# Transmission through one weakened bond in an atomic chain

## Problem

A monatomic Au wire with one stretched bond is represented by the following model. Each site $n=\dots,-1,0,1,\dots$ carries one orbital $|n\rangle$. The orbitals are orthonormal, their on-site energy is zero, and nearest neighbours are coupled:

$$H=-\sum_n t_n\big(|n\rangle\langle n+1|+|n+1\rangle\langle n|\big),\qquad t_0=at,\qquad t_n=t\quad(n\neq0).$$

Here $t>0$ and $0<a\le1$. The stretch of the bond between sites 0 and 1 enters through the factor $a$ and changes no other matrix element. The electrons are independent, both spin directions have the same Hamiltonian, and the nuclei are fixed. The two half chains hold one electron per site. For numerical work take $a=0.7$ and an assumed hopping $t=2$ eV; all numerical results belong to this model.

The general statement to be examined is that a wave with wavevector $k$ is transmitted with probability

$$T(q)=\frac{4a^2\sin^2q}{1+a^4-2a^2\cos2q},\tag{1}$$

where $q=kd$ and $d$ is the spacing of the unstretched chain.

1. Find the band, the Fermi level and the current carried by a wave in the uniform chain.
2. Reduce the scattering problem to an equation for a single site.
3. Solve the one-site model in closed form and evaluate it at half filling.
4. Derive (1) for the infinite chain by a separate route and compare the two solutions.
5. Discuss the energy dependence, and find the effect of freezing the parameters of the one-site model at their Fermi-level values.
6. Give the amplitudes, the transmission and the conductance in numbers.

## Solution

### 1. Band, Fermi level and current

Let $s$ denote time, so that a stationary state has the factor $e^{-iEs/\hbar}$. The amplitudes $\psi_n=\langle n|\psi\rangle$ obey

$$E\psi_n=-t_{n-1}\psi_{n-1}-t_n\psi_{n+1}.\tag{2}$$

Where both hoppings equal $t$, the waves $e^{\pm iqn}$ solve (2) with

$$E=-2t\cos q=-t\,(e^{iq}+e^{-iq}).\tag{3}$$

We take $0<q<\pi$, which covers the interior of the band, $-2t<E<2t$. In this range the two waves are independent and span the solutions of the recurrence.

Filling the states between $-q_F$ and $q_F$ with both spins gives $2q_F/\pi$ electrons per site. One electron per site therefore means $q_F=\pi/2$ and $E_F=0$.

The time-dependent Schrödinger equation gives $d|\psi_n|^2/ds=J_{n-1}-J_n$, where

$$J_n=\frac{2t_n}{\hbar}\,\mathrm{Im}\,(\psi_n^*\psi_{n+1})\tag{4}$$

is the probability current from site $n$ to site $n+1$. The wave $e^{iqn}$ carries $J_{\rm in}=(2t/\hbar)\sin q$. This is positive, so the wave travels to the right.

### 2. Reduction to one site

For a wave of unit amplitude incident from the left, write

$$\psi_n=e^{iqn}+r\,e^{-iqn}\quad(n\le0),\qquad \psi_n=\tau\,e^{iqn}\quad(n\ge1).\tag{5}$$

This form satisfies (2) for $n\le-1$ and for $n\ge2$. Both half chains have the same band, so (4) gives the transmission $T=|\tau|^2$ and the reflection $R=|r|^2$. The equations at sites 0 and 1 remain to be solved.

**Right half chain.** By (5), $\psi_2=e^{iq}\psi_1$, and the equation at site 1 reads $(E+te^{iq})\psi_1=-at\,\psi_0$. By (3), $E+te^{iq}=-te^{-iq}$. Hence

$$\psi_1=a\,e^{iq}\psi_0,\qquad \tau=a\,\psi_0.\tag{6}$$

**Left half chain.** By (5), $r=\psi_0-1$. Inserting this in $\psi_{-1}=e^{-iq}+re^{iq}$ gives

$$\psi_{-1}=e^{iq}\psi_0-2i\sin q.\tag{7}$$

**Site 0.** Substitute (6) and (7) into $E\psi_0=-t\psi_{-1}-at\psi_1$ and collect the terms in $\psi_0$:

$$(E-\Sigma_L-\Sigma_R)\,\psi_0=2it\sin q,\qquad \Sigma_L=-te^{iq},\qquad \Sigma_R=-a^2te^{iq}.\tag{8}$$

The infinite set of equations has become one equation for one amplitude, with no term dropped. Each half chain acts on site 0 through a self-energy $\Sigma$, and the incident wave acts as a source. The factor $a$ occurs twice in $\Sigma_R$: once in the amplitude (6), and once in the hopping that couples this amplitude back to site 0.

Define the widths by $\Gamma_{L,R}=-2\,\mathrm{Im}\,\Sigma_{L,R}$ and the level shift by $\Delta=\mathrm{Re}\,(\Sigma_L+\Sigma_R)$. Then

$$\Gamma_L=2t\sin q,\qquad \Gamma_R=a^2\,\Gamma_L,\qquad \Delta=\tfrac12(1+a^2)E.\tag{9}$$

The smallest model is thus **one level at the energy $\Delta$ with two escape widths in the ratio $1:a^2$**. Its source term is $i\Gamma_L$, and the incident current is $J_{\rm in}=\Gamma_L/\hbar$.

### 3. Solution of the one-site model

Equation (8) is solved by one division:

$$\psi_0=\frac{i\Gamma_L}{E-\Delta+\tfrac{i}{2}(\Gamma_L+\Gamma_R)}.\tag{10}$$

By (4) and (6), the current through the weakened bond is

$$J_0=\frac{2at}{\hbar}\,a\sin q\;|\psi_0|^2=\frac{\Gamma_R}{\hbar}\,|\psi_0|^2.$$

Dividing by $J_{\rm in}$ gives the transmission of the one-site model, which we call $T_1$:

$$T_1=\frac{\Gamma_L\Gamma_R}{(E-\Delta)^2+\tfrac14(\Gamma_L+\Gamma_R)^2}.\tag{11}$$

The reflection follows from $r=\psi_0-1$:

$$R=\frac{(E-\Delta)^2+\tfrac14(\Gamma_L-\Gamma_R)^2}{(E-\Delta)^2+\tfrac14(\Gamma_L+\Gamma_R)^2}.\tag{12}$$

Since $(\Gamma_L+\Gamma_R)^2-(\Gamma_L-\Gamma_R)^2=4\Gamma_L\Gamma_R$, the two probabilities add to 1.

From (3) and (9), the detuning is $E-\Delta=-(1-a^2)\,t\cos q$, and half the total width is $(1+a^2)\,t\sin q$. The hopping $t$ cancels from (11), leaving

$$T_1(q)=\frac{4a^2\sin^2q}{(1-a^2)^2\cos^2q+(1+a^2)^2\sin^2q}.\tag{13}$$

**Half filling.** At $q=\pi/2$ both $E$ and $\Delta$ vanish, so the level is on resonance for every $a$. The widths are $\Gamma_L=2t$ and $\Gamma_R=2a^2t$, and the transmission at the Fermi level is

$$\boxed{T_F=\frac{4\Gamma_L\Gamma_R}{(\Gamma_L+\Gamma_R)^2}=\frac{4a^2}{(1+a^2)^2}}\tag{14}$$

The amplitudes are then real:

$$\psi_0=\frac{2}{1+a^2},\qquad \tau=\frac{2a}{1+a^2},\qquad r=\frac{1-a^2}{1+a^2}.\tag{15}$$

With the detuning zero, (12) shows that the reflection at half filling comes from the inequality of the two widths.

### 4. The infinite chain and the comparison

The mirror operation $n\to1-n$ about the centre of the weakened bond leaves $H$ unchanged. The stationary states can therefore be chosen with parity $p=\pm1$, so that $\psi_{1-n}=p\,\psi_n$. For $n\le0$ write such a state as $e^{iqn}+\rho_pe^{-iqn}$.

Continued to $n=1$, this expression would satisfy the equation of the uniform chain at site 0. In the actual equation at site 0, the continued value is replaced by $a\psi_1=pa\,\psi_0$. The two must be equal:

$$e^{iq}+\rho_pe^{-iq}=pa\,(1+\rho_p),\qquad\text{so}\qquad \rho_p=-e^{2iq}\,\frac{1-pa\,e^{-iq}}{1-pa\,e^{iq}}.$$

The equation at site 1 then holds by symmetry.

Now take half the sum of the even and the odd state. For $n\ge1$ each state is $p\,[e^{iq(1-n)}+\rho_pe^{-iq(1-n)}]$, so the waves incident from the right cancel. What remains has the form (5), with $r=\tfrac12(\rho_++\rho_-)$ and $\tau=\tfrac12e^{-iq}(\rho_+-\rho_-)$. Over the common denominator $1-a^2e^{2iq}$ these become

$$r=-\frac{(1-a^2)\,e^{2iq}}{1-a^2e^{2iq}},\qquad \tau=\frac{a\,(1-e^{2iq})}{1-a^2e^{2iq}}.\tag{16}$$

Using $|1-e^{2iq}|^2=4\sin^2q$ and $|1-a^2e^{2iq}|^2=1+a^4-2a^2\cos2q$, we find that $|\tau|^2$ is the general statement (1).

**Probabilities.** The numerators of (13) and (1) are the same. The denominator of (13) expands to

$$(1+a^4)(\cos^2q+\sin^2q)-2a^2(\cos^2q-\sin^2q)=1+a^4-2a^2\cos2q.$$

Hence $T_1(q)=T(q)$ throughout $0<q<\pi$. At $q=\pi/2$ this denominator is $(1+a^2)^2$, which recovers (14).

**Amplitudes.** In (8), $E-\Sigma_L-\Sigma_R=-te^{-iq}(1-a^2e^{2iq})$ and $2it\sin q=-te^{-iq}(1-e^{2iq})$. Therefore

$$a\,\psi_0=\frac{a\,(1-e^{2iq})}{1-a^2e^{2iq}},$$

which is $\tau$ of (16). The one-site model reproduces the phase of the transmitted wave as well as its modulus.

Both derivations hold for independent electrons in a rigid chain with one orthonormal orbital per site, equal on-site energies and nearest-neighbour hopping. Neither uses an expansion in $a$ or in $1-a$.

### 5. Energy dependence and frozen parameters

The denominator of (1) can also be written as $(1-a^2)^2+4a^2\sin^2q$. It follows that

$$\frac1T=1+\left(\frac{1-a^2}{2a\sin q}\right)^2.\tag{17}$$

For $a=1$ the transmission is 1 throughout the band. For $a<1$ it is below 1, is largest at $q=\pi/2$, and tends to zero at both band edges. It is unchanged by $q\to\pi-q$, that is, by $E\to-E$.

The dependence on the bond at half filling follows from (14):

$$\frac{dT_F}{da}=\frac{8a\,(1-a^2)}{(1+a^2)^3}.$$

Thus $T_F$ rises monotonically from 0 to 1 as $a$ goes from 0 to 1. The slope vanishes at $a=1$, so a slight weakening lowers the transmission in second order in $1-a$. Setting $T_F=1/2$ gives $a^2-2\sqrt2\,a+1=0$, whose root below 1 is $a=\sqrt2-1$.

Now freeze the parameters (9) at their Fermi-level values $\Delta=0$, $\Gamma_L=2t$ and $\Gamma_R=2a^2t$. Equation (11) becomes a Lorentzian,

$$T_{\rm fr}(E)=\frac{4a^2t^2}{E^2+(1+a^2)^2t^2}.\tag{18}$$

Inserting (3) and subtracting (17) gives

$$\frac1{T_{\rm fr}}-\frac1T=\frac{\cos^2q}{a^2}\left[1-\frac{(1-a^2)^2}{4\sin^2q}\right].\tag{19}$$

The frozen model agrees with the chain at half filling and, for $a<1$, at the two points where $\sin q=\tfrac12(1-a^2)$. Between the band centre and these points it gives too small a transmission. Between these points and the band edges it gives too large a transmission. A level with the frozen parameters thus reproduces (14), while the agreement with (1) across the band rests on the energy dependence in (9).

### 6. Numbers

At half filling, with $a=0.7$ and the assumed hopping, the widths are $\Gamma_L=4$ eV and $\Gamma_R=1.96$ eV. Equation (15) gives

$$\psi_0=1.342,\qquad \tau=0.9396,\qquad r=0.3423.$$

The transmission and reflection are

$$\boxed{T_F=0.8828,\qquad R=0.1172}$$

These values do not depend on $t$. Lowering the hopping of the bond by 30 % lowers the transmission by 11.7 %.

As a check, evaluate (4) on the last unstretched bond to the left of site 0. Equation (7) gives $\psi_{-1}=-i(1-r)$, so $J_{-1}/J_{\rm in}=(1-r)(1+r)=0.8828$. This equals $T_F$, as conservation of current requires.

The table compares the one-site model (11), the general statement (1) and the frozen model (18) in the lower half of the band. The transmissions in the upper half follow from $E\to-E$.

| $q$ | $E$ (eV) | $E-\Delta$ (eV) | $\Gamma_L$ (eV) | $\Gamma_R$ (eV) | $T_1$, (11) | $T$, (1) | $T_{\rm fr}$, (18) |
|---|---|---|---|---|---|---|---|
| $\pi/2$ | 0 | 0 | 4.000 | 1.960 | 0.8828 | 0.8828 | 0.8828 |
| $\pi/3$ | -2.000 | -0.510 | 3.464 | 1.697 | 0.8497 | 0.8497 | 0.6087 |
| $\pi/4$ | -2.828 | -0.721 | 2.828 | 1.386 | 0.7903 | 0.7903 | 0.4644 |
| $\pi/6$ | -3.464 | -0.883 | 2.000 | 0.980 | 0.6532 | 0.6532 | 0.3755 |
| $\pi/18$ | -3.939 | -1.005 | 0.695 | 0.340 | 0.1852 | 0.1852 | 0.3213 |

The columns $T_1$ and $T$ coincide. By (19), the frozen model crosses them at $|E|=t\sqrt{4-(1-a^2)^2}=3.868$ eV. It lies below them in the three middle rows and above them in the last row, which is beyond the crossing.

The transmission $T=T_1$ of the chain stays close to its maximum of 0.8828 over the middle of the band and drops steeply to zero at the edges, whereas the Lorentzian $T_{\rm fr}$ falls off sooner and remains finite there. Both are plotted against $E$ across the whole band for $a=0.7$ and $t=2$ eV. The curves touch at the Fermi level and cross at the marked energies, $|E|=3.868$ eV, just inside the band edges.

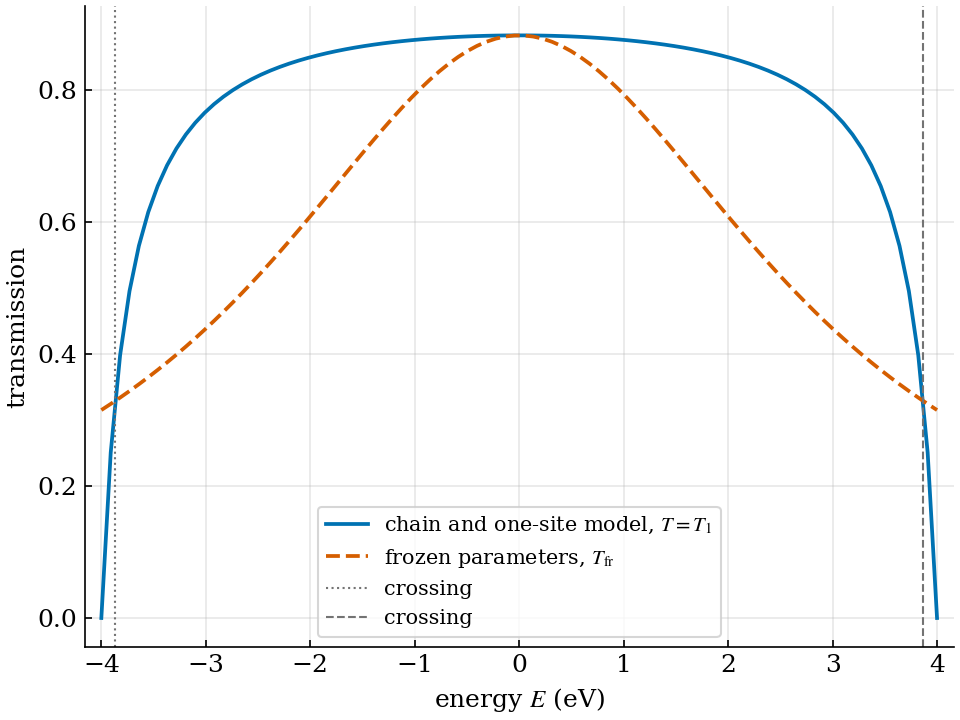

For the conductance, let each half chain end without reflection in an electron reservoir, and take zero temperature and the limit of small bias. The Landauer formula for one coherent, spin-degenerate channel then gives the two-terminal conductance

$$G=\frac{2e^2}{h}\,T_F=0.8828\times\frac{2e^2}{h},$$

where $e$ is the elementary charge and $h$ is Planck's constant. By (17) at $q=\pi/2$, the resistance splits into two terms:

$$\frac1G=\frac{h}{2e^2}+\frac{h}{2e^2}\left(\frac{1-a^2}{2a}\right)^2.$$

The first term, 12906 Ω, is the two-terminal resistance of the uniform chain. The stretched bond adds the second term, 1713 Ω, and the model wire has a total resistance of **14619 Ω**.